# Where the factor 4/π enters the oscillator amplitude

Dear Marta,

The current-limited amplitude of your complementary CMOS oscillator is $(4/\pi)I_TR_p$. A tempting short argument gives $I_TR_p$ instead. I set out that wrong argument first, then the energy balance that exposes it, and then the mended derivation.

## Circuit and conventions

The tank is a parallel combination of $L$, $C$ and $R_p$, connected between output nodes 1 and 2. $R_p$ is the full differential resistance, and $v=v_1-v_2$ is the differential voltage. Its peak value is $A$, so the peak-to-peak differential swing is twice $A$.

Two cross-coupled PMOS transistors have their sources at the supply $V_{DD}$. Two cross-coupled NMOS transistors share a source node, from which an ideal tail source draws the constant current $I_T$. Hard switching means that the whole of $I_T$ changes path at each zero crossing of $v$, in zero time.

For numbers I take a model oscillator with a supply of 1 V and a tail current of 1 mA. Its tank has an assumed $R_p$ of 400 Ω and an assumed quality factor $Q=R_p/(\omega_0L)$ of 12, where $\omega_0=1/\sqrt{LC}$.

## The wrong attempt

**This argument is wrong, and so is its result.**

1. When $v>0$, node 1 is high and node 2 is low. The PMOS transistor at node 1 and the NMOS transistor at node 2 conduct. The current $I_T$ enters the tank at node 1 and leaves it at node 2.
2. When $v<0$, the other two transistors conduct, and the tank current is $-I_T$.
3. The tank current therefore swings between $+I_T$ and $-I_T$, so the amplitude of its component at $\omega_0$ is $I_T$.
4. At resonance the tank impedance is $R_p$, hence

$$A_{\text{wrong}}=I_TR_p .$$

For the model oscillator this wrong result gives 0.400 V.

## The symptom: the powers do not balance

In a steady oscillation the power delivered to the tank equals the power lost in $R_p$. Take $v=A\cos\theta$ with $\theta=\omega_0t$. The switched current has the same sign as $v$, so the mean delivered power is

$$P_{\text{in}}=\frac{1}{2\pi}\int_0^{2\pi}I_TA\,|\cos\theta|\,d\theta=\frac{2}{\pi}I_TA .$$

The mean loss is

$$P_{\text{loss}}=\frac{1}{2\pi}\int_0^{2\pi}\frac{A^2\cos^2\theta}{R_p}\,d\theta=\frac{A^2}{2R_p}.$$

Insert the wrong amplitude. The switches then deliver 0.255 mW, while $R_p$ absorbs 0.200 mW. The surplus goes into the stored energy of the tank, so the amplitude grows. The supposed steady state is not steady.

## The faulty line

Steps 1, 2 and 4 stand. The fault is in step 3, which takes the height of a square wave for the amplitude of its fundamental. The impedance $R_p$ in step 4 belongs to the sinusoidal component at $\omega_0$, so that component's amplitude is what must multiply it.

## The mended derivation

With $v=A\cos\theta$, the tank current is $+I_T$ for $-\pi/2<\theta<\pi/2$ and $-I_T$ for $\pi/2<\theta<3\pi/2$. Its Fourier coefficient at the fundamental is

$$I_1=\frac{1}{\pi}\left[\int_{-\pi/2}^{\pi/2}I_T\cos\theta\,d\theta-\int_{\pi/2}^{3\pi/2}I_T\cos\theta\,d\theta\right]=\frac{1}{\pi}\,(2I_T+2I_T)=\frac{4}{\pi}I_T .$$

The sine coefficient vanishes because the current is even in $\theta$. The fundamental current is thus in phase with $v$, as the real impedance $R_p$ at $\omega_0$ requires. Therefore

$$\boxed{A=\frac{4}{\pi}I_TR_p}$$

**The sinusoidal voltage.** The current also contains odd harmonics of magnitude $4I_T/(\pi n)$. At $n\omega_0$ the tank impedance is

$$Z_n=\frac{R_p}{1+jQ\,(n-1/n)} .$$

The third-harmonic voltage, relative to the fundamental, is therefore

$$\frac{1}{3\sqrt{1+(8Q/3)^2}},$$

which is 1.04 percent for the model tank. Both $1/n$ and $|Z_n|$ fall as $n$ rises, so each higher harmonic is smaller still. The derivation drops these voltages.

**The energy balance.** Setting $P_{\text{in}}=P_{\text{loss}}$ gives $A=(4/\pi)I_TR_p$ for $A\neq0$, in agreement with the Fourier result. Let $A$ now vary slowly over a period, so that the stored energy is $CA^2/2$. Its rate of change is $P_{\text{in}}-P_{\text{loss}}$, and division by $CA$ gives

$$\frac{dA}{dt}=\frac{1}{2R_pC}\left(\frac{4}{\pi}I_TR_p-A\right).$$

An amplitude below the boxed value grows and one above it decays, so the steady state is stable.

The mean power delivered to the tank and the mean power lost in $R_p$ are plotted against the amplitude $A$, with $I_T$ fixed at 1 mA and $R_p$ at 400 Ω. The curves cross at the mended amplitude of 0.509 V. At the wrong amplitude of 0.400 V the delivered power still exceeds the loss.

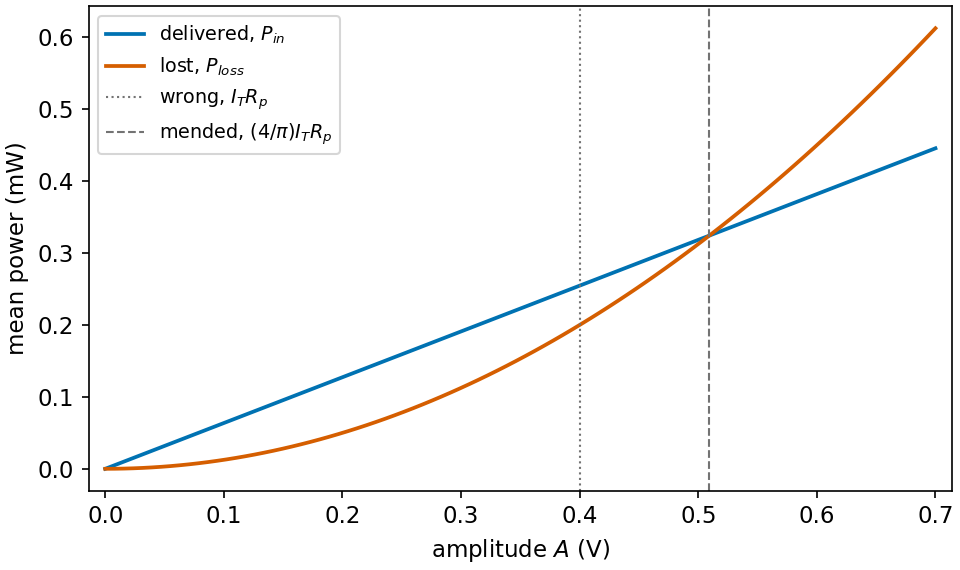

**The single pair.** Now remove the PMOS transistors and feed $V_{DD}$ to the centre tap of a symmetric inductor. When $v>0$, the NMOS transistor at node 2 draws $I_T$ and the one at node 1 draws nothing. The differential tank current is half the difference of the two drawn currents, namely $+I_T/2$. In the other half-cycle it is $-I_T/2$. The square wave has half the previous height, so

$$A_{\text{single}}=\frac{2}{\pi}I_TR_p .$$

## Where the supply sets the limit

In the complementary circuit, follow the current path at the positive peak of $v$. The supply voltage is shared between the conducting PMOS transistor, the tank, the conducting NMOS transistor and the tail source. Let $V_h$ be the smallest total voltage with which the two transistors and the tail source can carry $I_T$. The tank can then receive the full current at the peak only if

$$\frac{4}{\pi}I_TR_p\le V_{DD}-V_h .$$

With an assumed $V_h$ of 0.3 V, taken as independent of $I_T$, the right-hand side is 0.700 V. The model oscillator at 1 mA satisfies the condition. When the condition is violated, the premise of a full square wave fails, and the boxed formula no longer applies.

## The size of the error

| Quantity for the model oscillator | Wrong | Mended |
|---|---:|---:|
| Peak differential voltage at 1 mA, in V | 0.400 | 0.509 |
| Largest tail current allowed by the supply condition, in mA | 1.75 | 1.37 |

The slip makes the amplitude too small by 0.109 V, which is 21.5 percent of the mended value. Three consequences bear on your measurements.

- **Tank resistance.** If you measure $A$ in the current-limited regime and compute $R_p$ as $A/I_T$, the result is too large by the factor $4/\pi$. For the model tank you would report 509 Ω instead of 400 Ω. With $\omega_0L$ known, the inferred $Q$ is too large by the same factor.
- **Phase noise.** The carrier power in $R_p$ is $A^2/(2R_p)$, so the slip lowers it by 2.10 dB. At a fixed noise power density, the computed noise-to-carrier ratio is too high by the same number of decibels.
- **Choice of bias.** Raise the tail current to 1.5 mA. The wrong formula predicts 0.600 V, which lies below the limit of 0.700 V. The mended formula would require 0.764 V, which lies above it. The slip would thus have you treat the oscillator as current-limited at a bias where the supply already prevents the full square wave.

Henrik